## Incremental-pulse slope loss from blocking-layer leakage

A charge-trap cell is programmed by a staircase of positive gate pulses. Electrons enter the trapping layer from the channel, and some leave it through the blocking layer toward the gate. The slope $dV_T/dV_G$ of threshold voltage against pulse voltage follows from electrostatics, charge conservation and the field dependence of the two currents.

### Premises and conventions

1. **Geometry.** The layers are planar and uniform. From channel to gate they are a tunnel oxide, a trapping nitride, an SiO$_2$ buffer and an Al$_2$O$_3$ layer. Injection is uniform over the cell area.
2. **Charge.** The trapped electrons form a sheet at a fixed depth in the nitride, with charge $-Q$ per area and $Q>0$. The other dielectric regions hold no charge.
3. **Fields.** A displacement $D$ pointing from gate to channel counts as positive. The oxide-equivalent field is $E=D/\varepsilon_{ox}$, where $\varepsilon_{ox}=\kappa_{ox}\varepsilon_0$ is the permittivity of SiO$_2$. It is $E_t$ between channel and sheet, and $E_b$ between sheet and gate.
4. **Currents.** $J_t(E_t)\ge 0$ is the magnitude of the electron current density into the sheet from the channel. $J_b(E_b)\ge 0$ is that of the electron current density from the sheet to the gate. Both functions are differentiable, and there are no other currents. Primes denote derivatives with respect to the function's own field: $J_t'=dJ_t/dE_t$ and $J_b'=dJ_b/dE_b$.
5. **Perfect net trapping.** Each electron that enters the sheet and does not leave through the blocking side stays there, also between pulses.
6. **Channel.** The work-function difference and the channel surface potential contribute a constant $V_0$ to the gate voltage during the pulses. At threshold, the surface potential and the channel field have fixed read values.
7. **Small steps.** Pulses have equal length $t_p$. The voltage steps tend to zero while their ratio to $t_p$ stays fixed.

### Electrostatics of the charged stack

A layer of thickness $t_i$ and relative permittivity $\kappa_i$, crossed by the displacement $D=\varepsilon_{ox}E$, drops the voltage

$$
\frac{D\,t_i}{\kappa_i\varepsilon_0}=E\,\frac{\kappa_{ox}}{\kappa_i}\,t_i .
$$

Each layer therefore enters through its equivalent oxide thickness $\kappa_{ox}t_i/\kappa_i$. Let $d_t$ be the sum of these thicknesses from channel to sheet, $d_g$ the sum from sheet to gate, and $T=d_t+d_g$. The nitride is divided between the two sums at the depth of the sheet.

Displacement lines that start on the gate end partly on the negative sheet. Gauss's law gives

$$
E_b-E_t=\frac{Q}{\varepsilon_{ox}} . \tag{1}
$$

Adding the voltage drops and inserting (1) gives

$$
V_G-V_0=E_t d_t+E_b d_g=E_tT+\frac{Q d_g}{\varepsilon_{ox}} . \tag{2}
$$

The same sum applies when the cell is read at threshold. There the channel field and the surface potential are fixed, so the trapped charge shifts the threshold from its uncharged value $V_{T0}$ by

$$
\Delta V_T=V_T-V_{T0}=\frac{Q d_g}{\varepsilon_{ox}} . \tag{3}
$$

Equations (1) to (3) express both programming fields through the two voltages:

$$
E_t=\frac{V_G-V_0-\Delta V_T}{T},\qquad
E_b=E_t+\frac{\Delta V_T}{d_g}. \tag{4}
$$

With the slope $s=dV_T/dV_G$, differentiation along the pulse sequence yields

$$
\frac{dE_t}{dV_G}=\frac{1-s}{T},\qquad
\frac{dE_b}{dV_G}=\frac{1-s}{T}+\frac{s}{d_g}. \tag{5}
$$

At $s=1$ the tunnel field stays constant from pulse to pulse, while the blocking field rises by $1/d_g$ per volt. The trapped charge screens the channel from the higher gate voltage and adds to the field on the gate side.

### Constant net charge step

Charge conservation with perfect net trapping reads

$$
\frac{dQ}{dt}=J_n,\qquad J_n=J_t(E_t)-J_b(E_b). \tag{6}
$$

Consider a pulse that raises the threshold by $\delta$. The gate voltage is fixed during the pulse, so (4) shows that $E_t$ falls by $\delta/T$ and $E_b$ rises by

$$
\frac{\delta}{d_g}-\frac{\delta}{T}=\frac{d_t}{d_g}\frac{\delta}{T}.
$$

Both changes vanish with $\delta$. In the small-step limit the charge added by a pulse is therefore $J_nt_p$, and (3) gives

$$
J_n=\frac{\varepsilon_{ox}}{d_g}\frac{\delta}{t_p}. \tag{7}
$$

Now let the gate increments be such that each pulse adds the same net charge. Then $J_n$ has the same value in all pulses, and its derivative along the sequence is zero:

$$
J_t'\frac{dE_t}{dV_G}=J_b'\frac{dE_b}{dV_G}. \tag{8}
$$

The input current has to grow by as much as the output current grows. Inserting (5) gives

$$
J_t'\,\frac{1-s}{T}=J_b'\left(\frac{1-s}{T}+\frac{s}{d_g}\right).
$$

Collecting the terms in $1-s$ gives

$$
(J_t'-J_b')\,\frac{1-s}{T}=J_b'\,\frac{s}{d_g}. \tag{9}
$$

For $J_t'>J_b'$, division by $s\,(J_t'-J_b')/T$ is allowed, because $s=0$ would turn (9) into $J_t'=J_b'$. The result is

$$
\frac{1-s}{s}=\frac{T}{d_g}\,\frac{J_b'}{J_t'-J_b'} .
$$

Solving for $s$, and writing $s_0$ for the slope at constant net charge step, gives

$$
\boxed{\,s_0=\left.\frac{dV_T}{dV_G}\right|_{J_n}
=\frac{1}{1+\dfrac{T}{d_g}\dfrac{J_b'}{J_t'-J_b'}}\,} \tag{10}
$$

Multiplying numerator and denominator by $J_t'-J_b'$ and using $T/d_g-1=d_t/d_g$ gives the equivalent form

$$
s_0=\frac{J_t'-J_b'}{J_t'+(d_t/d_g)\,J_b'}
=\frac{1-\rho}{1+(d_t/d_g)\,\rho},\qquad \rho=\frac{J_b'}{J_t'} . \tag{11}
$$

### What the slope depends on

**The slope is below one.** For $0<J_b'<J_t'$ the second term in the denominator of (10) is positive, so $0<s_0<1$. The loss arises because part of each gate increment must raise the tunnel field. By (5) that part is $1-s_0$, and the additional input current it produces replaces the additional leakage.

**The derivative of the leakage sets the loss.** If $J_b$ had a nonzero value independent of $E_b$, then $J_b'=0$ and $s_0=1$. A constant leakage requires a higher tunnel field from the start, but it requires no further rise of that field from pulse to pulse.

**The slope vanishes at equal derivatives.** As $J_b'$ approaches $J_t'$ from below, $s_0$ tends to zero. The gate increment $\delta/s_0$ needed for a given threshold step then grows without bound.

**A buffer acts through $d_g$ and through $J_b$.** At fixed $\rho$ and $d_t$, equation (11) gives

$$
\frac{\partial s_0}{\partial d_g}=\frac{(1-\rho)\,\rho\, d_t}{(d_g+\rho\, d_t)^2}>0 .
$$

Additional equivalent thickness on the gate side thus raises the slope at a given ratio of derivatives. By (4) it also lowers $E_b$ at given $E_t$ and $\Delta V_T$. The buffer can further change the function $J_b(E_b)$ itself, which enters (10) through $J_b'$.

### Equal gate steps

A staircase with equal gate steps does not impose a constant charge step. In the small-step limit its gate voltage rises at a constant mean rate $r=dV_G/dt>0$, where $t$ counts pulse time. Equations (3) and (6) then give

$$
s=\frac{1}{r}\frac{dV_T}{dt}=\frac{d_g}{\varepsilon_{ox}\,r}\,J_n . \tag{12}
$$

The net current is proportional to the slope, so it changes whenever the slope changes. With (5), the derivative of $J_n$ along the sequence is

$$
\frac{dJ_n}{dV_G}
=\frac{J_t'-J_b'}{T}-s\left(\frac{J_t'-J_b'}{T}+\frac{J_b'}{d_g}\right)
=G\,(s_0-s), \tag{13}
$$

where

$$
G=\frac{J_t'-J_b'}{T}+\frac{J_b'}{d_g}=\frac{1}{T}\left(J_t'+\frac{d_t}{d_g}J_b'\right).
$$

The last step in (13) uses (11), by which $(J_t'-J_b')/T=G\,s_0$. Inserting $J_n=\varepsilon_{ox}\,r\,s/d_g$ from (12) gives

$$
\frac{ds}{dV_G}=\frac{s_0-s}{V_r},\qquad V_r=\frac{\varepsilon_{ox}\,r}{d_g\,G}. \tag{14}
$$

The slope moves toward the local value $s_0$, and $V_r$ is the gate-voltage scale of this relaxation. Three consequences follow for $0<J_b'<J_t'$, where $V_r>0$ and $s_0<1$.

- Equation (14) can be written $s=s_0-V_r\,ds/dV_G$. Formula (10) therefore gives the loss $1-s$ for equal gate steps when $V_r\,|ds/dV_G|$ is small compared with $1-s_0$. 
- If the slope falls as programming proceeds, then $s>s_0$, and $1-s_0$ is an upper bound on the loss.
- A slope that starts below one stays below one. If it reached one for the first time at some gate voltage, its derivative there could not be negative. Equation (14) gives the negative value $(s_0-1)/V_r$, which is a contradiction.

### Illustration: an Al$_2$O$_3$ cell with an SiO$_2$ buffer

A model cell has a tunnel oxide of 4 nm, a nitride of 6 nm, an SiO$_2$ buffer of 3 nm and an Al$_2$O$_3$ layer of 12 nm. The charge sheet lies in the middle of the nitride. The Al$_2$O$_3$ is taken as corundum with its $c$ axis normal to the layers, with static relative permittivity 11.614 (compiled value, Stokey 2021, temperature not stated). The relative permittivities of SiO$_2$, 3.9, and of the nitride, 7.5, are assumed.

The equivalent thicknesses are

$$
d_t=5.56\ \text{nm},\qquad d_g=8.59\ \text{nm},\qquad T=14.1\ \text{nm}.
$$

For both currents the model assumes a Fowler–Nordheim form with a common prefactor,

$$
J_t=A E_t^2e^{-B_t/E_t},\qquad J_b=A E_b^2e^{-B_b/E_b},
$$

with the assumed parameters $A=10^{-6}$ A/V$^2$, $B_t=20$ V/nm and $B_b=32$ V/nm. Here $J_b$ is an effective law for the whole path from the sheet to the gate. Differentiation gives, for each current with its own $B$,

$$
J'=J\left(\frac{2}{E}+\frac{B}{E^2}\right).
$$

The gate increments are chosen so that each pulse of 10⁻⁶ s raises the threshold by $\delta=10$ mV. By (7) the net current density is $J_n=40.2$ A/m$^2$. The slope is evaluated at $\Delta V_T=3$ V.

**Fields.** The condition $J_t(E_t)-J_b(E_t+\Delta V_T/d_g)=J_n$ is solved numerically for $E_t$. The solution is $E_t=0.850$ V/nm, and (4) gives $E_b=1.20$ V/nm. The field in the buffer equals $E_b$. The field in the Al$_2$O$_3$ is $E_b$ multiplied by the ratio of the SiO$_2$ and Al$_2$O$_3$ permittivities, 0.403 V/nm. By (2), the pulse voltage is $V_G-V_0=15.0$ V.

**Currents and derivatives.**

| Side | $J$ (A/m$^2$) | $J'$ (A/m$^2$ per V/nm) |
|---|---:|---:|
| Channel to sheet | 43.9 | 1320 |
| Sheet to gate | 3.73 | 89.2 |

The ratio of derivatives is $\rho=0.0676$, so the condition $J_t'>J_b'$ is met.

**Slope.** Equation (10) gives

$$
s_0=0.893.
$$

The gate voltage must therefore rise by $\delta/s_0=11.2$ mV per pulse to move the threshold by 10 mV. The retained fraction of the injected current is $1-J_b/J_t=0.915$, which is larger than $s_0$. The slope depends on the derivatives of the currents and on $d_t/d_g$, the retained fraction on the currents themselves.

How do the slope and the retained fraction change as the threshold shift grows? The plot shows both for the model cell, with the layer thicknesses, the current parameters and the net current density of 40.2 A/m$^2$ held fixed. Both fall as $\Delta V_T$ increases, and beyond the marked state at 3 V the curves cross, so that the retained fraction drops below the slope.

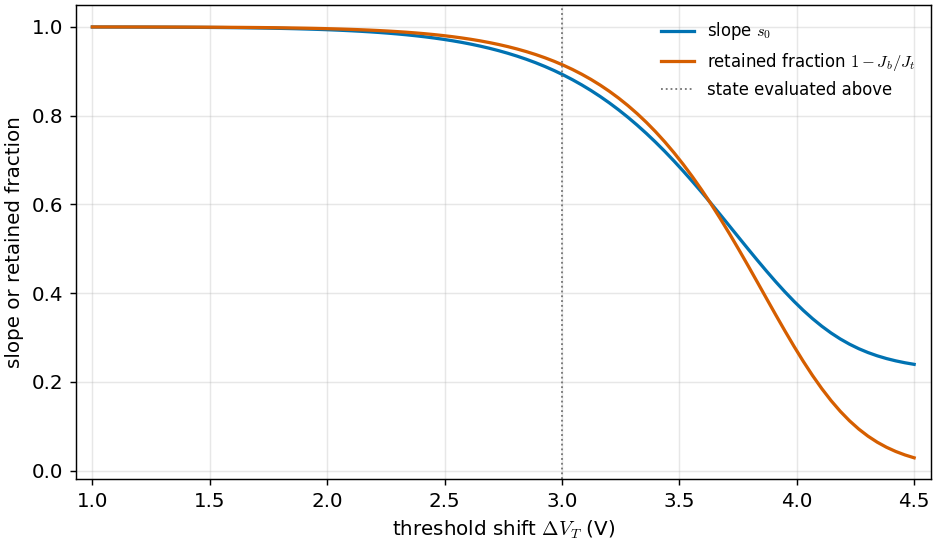

If the gate voltage were raised in equal steps at the mean rate $r=\delta/(s_0t_p)$ from this point on, the relaxation scale in (14) would start at $V_r=0.463$ V. The slope, the currents and this scale are results of the model, since they rest on its assumed parameters.